\section*{Local detailed balance and the entropy production of a master equation}

A small system jumps at random between finitely many states while it exchanges energy and particles with several reservoirs. Counting microstates fixes the ratio of each jump rate to its reverse, and this ratio turns the total rate of entropy change into a sum of non-negative terms. We derive both statements in steps; answer each question marked \textbf{Predict} before reading on.

\subsection*{Premises and conventions}

Write $p_m(t)$ for the probability of state $m$, and $w_{mn}^r$ for the probability per unit time of a jump from $n$ to $m$ caused by reservoir $r$. The indices thus read from right to left. A dot denotes a time derivative, and $k_B$ is Boltzmann's constant.

\begin{enumerate}
\item[P1.] State $m$ has energy $E_m$ and particle number $N_m$, both constant in time. It consists of $g_m$ microstates that share these values and are equally probable when the system is in $m$. Its dimensionless internal entropy is $s_m=\ln g_m$.

\item[P2.] A reservoir with energy $U$ and particle number $\mathcal{N}$ occupies its $\Omega_r(U,\mathcal{N})$ microstates with equal probability, independently of the microstate of the system. Its entropy is $S_r=k_B\ln\Omega_r$. It is taken so large that the exchanges leave unchanged its temperature $T_r>0$, its chemical potential $\mu_r$ and the rates $w_{mn}^r$. At fixed volume the fundamental relation of thermodynamics then reads
\begin{equation}
\Delta S_r=\frac{\Delta U-\mu_r\,\Delta\mathcal{N}}{T_r}.
\label{eq:res}
\end{equation}

\item[P3.] The jumps form a Markov process. Each jump involves one reservoir and conserves the summed energy and the summed particle number of the system and that reservoir. The coupling stores no energy.

\item[P4.] The microscopic rate $k_{ba}$ from a joint microstate $a$ of system and reservoir to another one, $b$, equals the reverse rate: $k_{ba}=k_{ab}$. Fermi's golden rule gives this symmetry for a weak Hermitian coupling $H'$, because $|\langle b|H'|a\rangle|^2=|\langle a|H'|b\rangle|^2$.

\item[P5.] At the times considered, $p_m>0$ for every $m$.
\end{enumerate}

\subsection*{Step 1: the ratio of forward and backward rates}

Consider a jump $n\to m$ caused by reservoir $r$. By P3 the reservoir changes by $\Delta U=-(E_m-E_n)$ and $\Delta\mathcal{N}=-(N_m-N_n)$. Call its numbers of microstates before and after the jump $\Omega_r$ and $\Omega_r'$. The jump leads from a set $\mathcal{A}$ of $g_n\Omega_r$ joint microstates to a set $\mathcal{B}$ of $g_m\Omega_r'$ joint microstates.

\textbf{Predict.} Every microscopic link between the two sets has the same rate in both directions. Does it follow that $w_{mn}^r=w_{nm}^r$?

The sizes of the sets decide. The rate of a jump is the microscopic rate summed over the final microstates and averaged over the initial ones, which are equally probable by P1 and P2. By P4 the double sum $K=\sum_{a\in\mathcal{A}}\sum_{b\in\mathcal{B}}k_{ba}$ is the same for both directions, so
\begin{equation}
w_{mn}^r=\frac{K}{g_n\Omega_r},\qquad
w_{nm}^r=\frac{K}{g_m\Omega_r'}.
\label{eq:count}
\end{equation}
The second rate starts from the altered reservoir, which by P2 has the same rates as the unaltered one. The two rates vanish together if $K=0$. From here on, sums over $m,n,r$ run over ordered pairs $m\ne n$ and omit such unconnected pairs.

For $K>0$, divide the two rates and take the logarithm:
\begin{equation}
\ln\frac{w_{mn}^r}{w_{nm}^r}
=\ln\frac{g_m}{g_n}+\ln\frac{\Omega_r'}{\Omega_r}
=s_m-s_n+\frac{\Delta S_r}{k_B}.
\label{eq:ratio}
\end{equation}
Define the heat that the system takes from the reservoir in this jump as the energy received minus the chemical work received:
\begin{equation}
q_{mn}^r=E_m-E_n-\mu_r(N_m-N_n).
\label{eq:heat}
\end{equation}
Equation (\ref{eq:res}) gives $\Delta S_r=-q_{mn}^r/T_r$, and therefore
\begin{equation}
\ln\frac{w_{mn}^r}{w_{nm}^r}
=s_m-s_n-\frac{E_m-E_n-\mu_r(N_m-N_n)}{k_BT_r}.
\label{eq:ldb}
\end{equation}
This is \emph{local detailed balance}. It holds for each reservoir separately, with that reservoir's own $T_r$ and $\mu_r$. The probabilities $p_m$ did not enter, so the system may be far from equilibrium.

\subsection*{Step 2: currents}

The net probability current from $n$ to $m$ through reservoir $r$ is
\begin{equation}
J_{mn}^r=w_{mn}^rp_n-w_{nm}^rp_m=-J_{nm}^r.
\label{eq:current}
\end{equation}
For a Markov process the probability of a state changes by its gains minus its losses, which is the master equation
\begin{equation}
\dot p_m=\sum_{n,r}J_{mn}^r.
\label{eq:master}
\end{equation}
Summing over $m$ cancels the currents in pairs, so $\sum_m\dot p_m=0$.

\textbf{Predict.} Let $A_m$ be any quantity attached to the states. How can $\sum_mA_m\dot p_m$ be written in terms of the differences $A_m-A_n$?

Insert (\ref{eq:master}) to get $\sum_{m,n,r}J_{mn}^rA_m$. Exchanging the names of $m$ and $n$ and using the antisymmetry of the current turns this into $-\sum_{m,n,r}J_{mn}^rA_n$. The two expressions are equal, so each equals their average:
\begin{equation}
\sum_mA_m\dot p_m=\frac12\sum_{m,n,r}J_{mn}^r\,(A_m-A_n).
\label{eq:lemma}
\end{equation}
The factor $1/2$ compensates for counting each pair of states in both orders.

\subsection*{Step 3: the entropy flow into the reservoirs}

Jumps $n\to m$ through reservoir $r$ occur at the mean frequency $w_{mn}^rp_n$, and each brings in the heat $q_{mn}^r=-q_{nm}^r$. Pairing every jump with its reverse gives the mean heat current into the system:
\begin{equation}
\dot Q_r=\sum_{m,n}w_{mn}^rp_n\,q_{mn}^r
=\frac12\sum_{m,n}J_{mn}^r\,q_{mn}^r.
\label{eq:Q}
\end{equation}
Each jump changes the entropy of its reservoir by $-q_{mn}^r/T_r$. The entropy flow into all reservoirs is therefore
\begin{equation}
\Phi=-\sum_r\frac{\dot Q_r}{T_r}.
\label{eq:Phi}
\end{equation}

\textbf{Predict.} Eliminate the temperatures from $\Phi$ with local detailed balance. Does anything remain besides currents and ratios of rates?

The internal entropies remain. Equation (\ref{eq:ldb}) says that $-q_{mn}^r/T_r$ equals $k_B[\ln(w_{mn}^r/w_{nm}^r)-(s_m-s_n)]$, so
\begin{equation}
\Phi=\frac{k_B}{2}\sum_{m,n,r}J_{mn}^r
\left[\ln\frac{w_{mn}^r}{w_{nm}^r}-(s_m-s_n)\right].
\label{eq:Phirates}
\end{equation}

\subsection*{Step 4: the entropy of the system}

\textbf{Predict.} Is the entropy of the system $-k_B\sum_mp_m\ln p_m$, or does P1 require another term?

The Gibbs entropy is a sum over microstates. State $m$ contains $g_m$ of them, each with probability $p_m/g_m$, so
\begin{equation}
S=-k_B\sum_mg_m\,\frac{p_m}{g_m}\ln\frac{p_m}{g_m}
=k_B\sum_mp_m\,(s_m-\ln p_m).
\label{eq:S}
\end{equation}
The mean internal entropy thus adds to the entropy of the distribution over states. Differentiate, keeping the $s_m$ constant:
\begin{equation}
\dot S=k_B\sum_m\dot p_m\,(s_m-\ln p_m)-k_B\sum_m\dot p_m.
\end{equation}
The last sum vanishes by conservation of probability. In the first, apply (\ref{eq:lemma}) with $A_m=s_m-\ln p_m$:
\begin{equation}
\dot S=\frac{k_B}{2}\sum_{m,n,r}J_{mn}^r
\left[s_m-s_n+\ln\frac{p_n}{p_m}\right].
\label{eq:Sdot}
\end{equation}

\subsection*{Step 5: the entropy production}

Define the entropy production rate as the total rate of change, $\sigma=\dot S+\Phi$.

\textbf{Predict.} Add (\ref{eq:Phirates}) and (\ref{eq:Sdot}). Which terms cancel, and what is the sign of what is left?

The differences $s_m-s_n$ cancel, and the two logarithms merge into one. With the current (\ref{eq:current}) written out, the result is
\begin{equation}
\sigma=\dot S-\sum_r\frac{\dot Q_r}{T_r}
=\frac{k_B}{2}\sum_{m,n,r}\left(w_{mn}^rp_n-w_{nm}^rp_m\right)
\ln\frac{w_{mn}^rp_n}{w_{nm}^rp_m}\;\ge\;0.
\label{eq:sigma}
\end{equation}
For the inequality, note that each term has the form $(a-b)\ln(a/b)$, where $a$ and $b$ are positive by P5. The logarithm is strictly increasing, so $a-b$ and $\ln a-\ln b$ have the same sign. Their product is positive for $a\ne b$ and zero for $a=b$.

Equation (\ref{eq:sigma}) is the second law for the master equation. It holds under P1 to P5 at every instant, in stationary and in time-dependent states. The equality needs the entropy (\ref{eq:S}): leaving out the internal entropies would change its left side by $-k_B\sum_ms_m\dot p_m$.

\textbf{Predict.} Does a stationary state have $\sigma=0$?

Stationarity requires that the currents into each state sum to zero. A vanishing $\sigma$ requires more, namely that every $J_{mn}^r$ vanish by itself, because no term of (\ref{eq:sigma}) can offset another. If all reservoirs share one $T$ and one $\mu$, the grand canonical distribution
\begin{equation}
p_m^{\mathrm{eq}}\propto g_m\exp\left(-\frac{E_m-\mu N_m}{k_BT}\right)
\end{equation}
achieves this: by (\ref{eq:ldb}), $p_m^{\mathrm{eq}}/p_n^{\mathrm{eq}}=w_{mn}^r/w_{nm}^r$ for every $r$. If two reservoirs prescribe different rate ratios for the same pair of states, no value of $p_m/p_n$ matches both. A stationary state then has $\dot S=0$ and $\sigma=\Phi>0$.

\subsection*{Step 6: why the reservoirs are kept apart}

The master equation depends on the summed rates $W_{mn}=\sum_rw_{mn}^r$ alone. From them one can form
\begin{equation}
\tilde\sigma=\frac{k_B}{2}\sum_{m,n}\left(W_{mn}p_n-W_{nm}p_m\right)
\ln\frac{W_{mn}p_n}{W_{nm}p_m}.
\label{eq:lumped}
\end{equation}

\textbf{Predict.} Can $\tilde\sigma$ exceed $\sigma$?

Fix a pair of states and put $a_r=w_{mn}^rp_n$ and $b_r=w_{nm}^rp_m$, with sums $a=\sum_ra_r$ and $b=\sum_rb_r$. The inequality $\ln y\ge1-1/y$ for $y>0$ gives
\begin{equation}
\sum_ra_r\ln\frac{a_r}{b_r}-a\ln\frac{a}{b}
=\sum_ra_r\ln\frac{a_rb}{b_ra}
\ge\sum_r\left(a_r-\frac{b_ra}{b}\right)=0.
\end{equation}
Add the same inequality with the letters $a$ and $b$ exchanged to obtain $\sum_r(a_r-b_r)\ln(a_r/b_r)\ge(a-b)\ln(a/b)$. Summing over the pairs of states yields
\begin{equation}
\sigma\ge\tilde\sigma\ge0.
\label{eq:bound}
\end{equation}
Merging the reservoirs therefore gives a lower bound on the entropy production.

\subsection*{Step 7: a single oxide trap}

Model a trap in the gate oxide of a Si MOSFET by two states. The empty state $0$ has $E_0=0$, $N_0=0$ and $g_0=1$. The filled state $1$ has $E_1=\varepsilon$, $N_1=1$ and an assumed spin degeneracy $g_1=2$. The trap exchanges electrons with the channel ($r=C$) and the gate ($r=G$), each treated as a reservoir at temperature $T$. Their chemical potentials include the electrostatic energy, so a constant gate voltage $V$ relative to the channel sets $\mu_C-\mu_G=eV$, where $e$ is the elementary charge.

The drain current is assumed to take one value for each state of the trap, so that the jumps appear as random telegraph noise. This current serves as a readout, and $\sigma$ refers to the electron exchanges of the trap.

With $x_r=(\varepsilon-\mu_r)/(k_BT)$, local detailed balance fixes the ratio of capture to emission as $w_{10}^r/w_{01}^r=2e^{-x_r}$. The sum $\Gamma_r=w_{10}^r+w_{01}^r$ remains a free parameter. Solving for the two rates gives
\begin{equation}
w_{10}^r=\Gamma_rf_r,\qquad w_{01}^r=\Gamma_r(1-f_r),\qquad
f_r=\frac{1}{1+\frac12\exp x_r}.
\label{eq:traprates}
\end{equation}
Write $p=p_1$. The net capture current from reservoir $r$ is
\begin{equation}
J_r=\Gamma_rf_r(1-p)-\Gamma_r(1-f_r)p=\Gamma_r(f_r-p).
\end{equation}
The master equation $\dot p=J_C+J_G$ becomes $\dot p=\Gamma(p_\infty-p)$ with $\Gamma=\Gamma_C+\Gamma_G$, and its solution is
\begin{equation}
p(t)=p_\infty+[p(0)-p_\infty]\exp(-\Gamma t),\qquad
p_\infty=\frac{\Gamma_Cf_C+\Gamma_Gf_G}{\Gamma}.
\label{eq:pt}
\end{equation}
The ordered pairs $(1,0)$ and $(0,1)$ contribute equally to each sum and cancel the factor $1/2$. Equations (\ref{eq:Sdot}) and (\ref{eq:Phi}) become
\begin{equation}
\dot S=k_B\,\dot p\,\ln\frac{2(1-p)}{p},\qquad
\Phi=-k_B\,(x_CJ_C+x_GJ_G),
\label{eq:trapparts}
\end{equation}
while the sum in (\ref{eq:sigma}) becomes
\begin{equation}
\sigma=k_B\sum_rJ_r\ln\frac{f_r(1-p)}{(1-f_r)p}.
\label{eq:trapsigma}
\end{equation}
Since $\ln[f_r/(1-f_r)]=\ln2-x_r$, this equals $\dot S+\Phi$ as required.

\textbf{Predict.} For $V>0$, the stationary state carries a net flow of electrons from the channel through the trap to the gate. How does the entropy produced per transferred electron depend on $\varepsilon$ and on the degeneracy?

It depends on neither. At $p=p_\infty$ we have $J_C=-J_G=J$ and $\dot S=0$, so (\ref{eq:trapparts}) gives $\sigma=k_BJ(x_G-x_C)$. The level cancels in the difference, leaving
\begin{equation}
J=\frac{\Gamma_C\Gamma_G}{\Gamma}\,(f_C-f_G),\qquad
\sigma_\infty=\frac{J\,eV}{T}.
\label{eq:steady}
\end{equation}
The product $T\sigma_\infty$ is the electric current $eJ$ through the trap times the voltage.

The telegraph signal records each jump without identifying the reservoir. Its statistics are set by the summed rates $W_{10}=\Gamma p_\infty$ and $W_{01}=\Gamma(1-p_\infty)$. A constant escape rate gives an exponential distribution of dwell times, with means $\tau_0=1/W_{10}$ in the empty state and $\tau_1=1/W_{01}$ in the filled state. Equation (\ref{eq:lumped}) becomes
\begin{equation}
\tilde\sigma=k_B\,\dot p\,\ln\frac{p_\infty(1-p)}{(1-p_\infty)p},
\label{eq:traplumped}
\end{equation}
which vanishes in the stationary state at any voltage.

\subsection*{Numerical illustration}

Take $T=300$~K and $V=0.1$~V. Assume the model parameters $\varepsilon-\mu_C=20$~meV at this voltage, $\Gamma_C=1000$~s$^{-1}$ and $\Gamma_G=200$~s$^{-1}$; the results below belong to this model. Then $x_C=0.774$ and $x_G=4.64$, so that $f_C=0.480$, $f_G=0.0189$ and $p_\infty=0.403$. The mean dwell times of the telegraph signal are $\tau_0=2.07$~ms and $\tau_1=1.40$~ms. Let the trap start with occupation probability $p(0)=0.9$.

\textbf{Predict.} As $p$ falls towards $p_\infty$, which of $\dot S$ and $\sigma$ changes sign?

The table lists $p$ from (\ref{eq:pt}), $\dot S$ and $\Phi$ from (\ref{eq:trapparts}), $\sigma$ from (\ref{eq:trapsigma}) and $\tilde\sigma$ from (\ref{eq:traplumped}). The four entropy rates are in units of $k_B$ per millisecond.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (ms) & $p$ & $\dot S$ & $\Phi$ & $\sigma$ & $\tilde\sigma$\\
\hline
$0$ & $0.900$ & $0.897$ & $1.143$ & $2.040$ & $1.544$\\
$1$ & $0.553$ & $-0.086$ & $0.552$ & $0.465$ & $0.109$\\
$2$ & $0.448$ & $-0.049$ & $0.374$ & $0.325$ & $0.010$\\
$\infty$ & $0.403$ & $0$ & $0.297$ & $0.297$ & $0$\\
\hline
\end{tabular}
\end{center}

The rate $\dot S$ changes sign. By (\ref{eq:trapparts}) it vanishes at $p=2/3$, where the three microstates of the trap are equally probable, and the trap passes this point at $t=0.528$~ms. Afterwards its entropy falls, but the reservoirs gain more than it loses. In every row $\sigma=\dot S+\Phi$ up to rounding, and $\sigma>\tilde\sigma$, in agreement with (\ref{eq:bound}).

How much of the entropy production does the bound $\tilde\sigma$ capture as the trap relaxes? The figure follows the four rates in time from $p(0)=0.9$, at $T=300$~K and $V=0.1$~V with the model parameters above. The bound captures most of $\sigma$ at first but then decays to zero, as does $\dot S$ after changing sign at $p=2/3$, while $\sigma$ and $\Phi$ both settle at $\sigma_\infty=0.297\,k_B$ per millisecond.

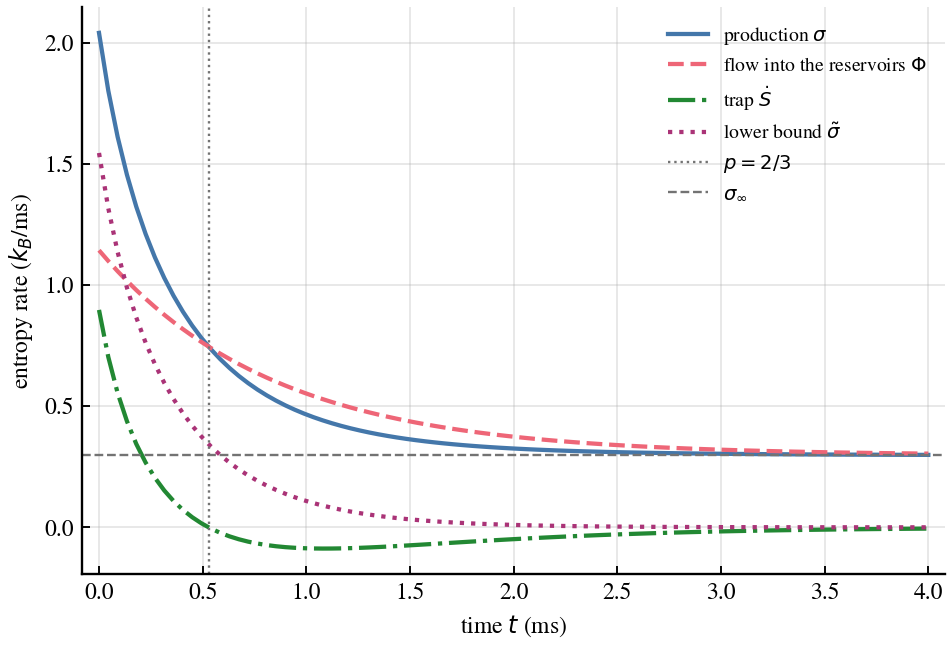

In the stationary state a net $J=76.8$ electrons per second cross the trap. Each takes the heat $\varepsilon-\mu_C=20$~meV from the channel and delivers $\varepsilon-\mu_G=120$~meV to the gate, producing the entropy $eV/T=3.87\,k_B$. The trap thus dissipates $T\sigma_\infty=7.68$~eV per second and produces entropy at the rate $\sigma_\infty=297\,k_B$ per second, while the bound $\tilde\sigma$ obtained from its telegraph signal is zero.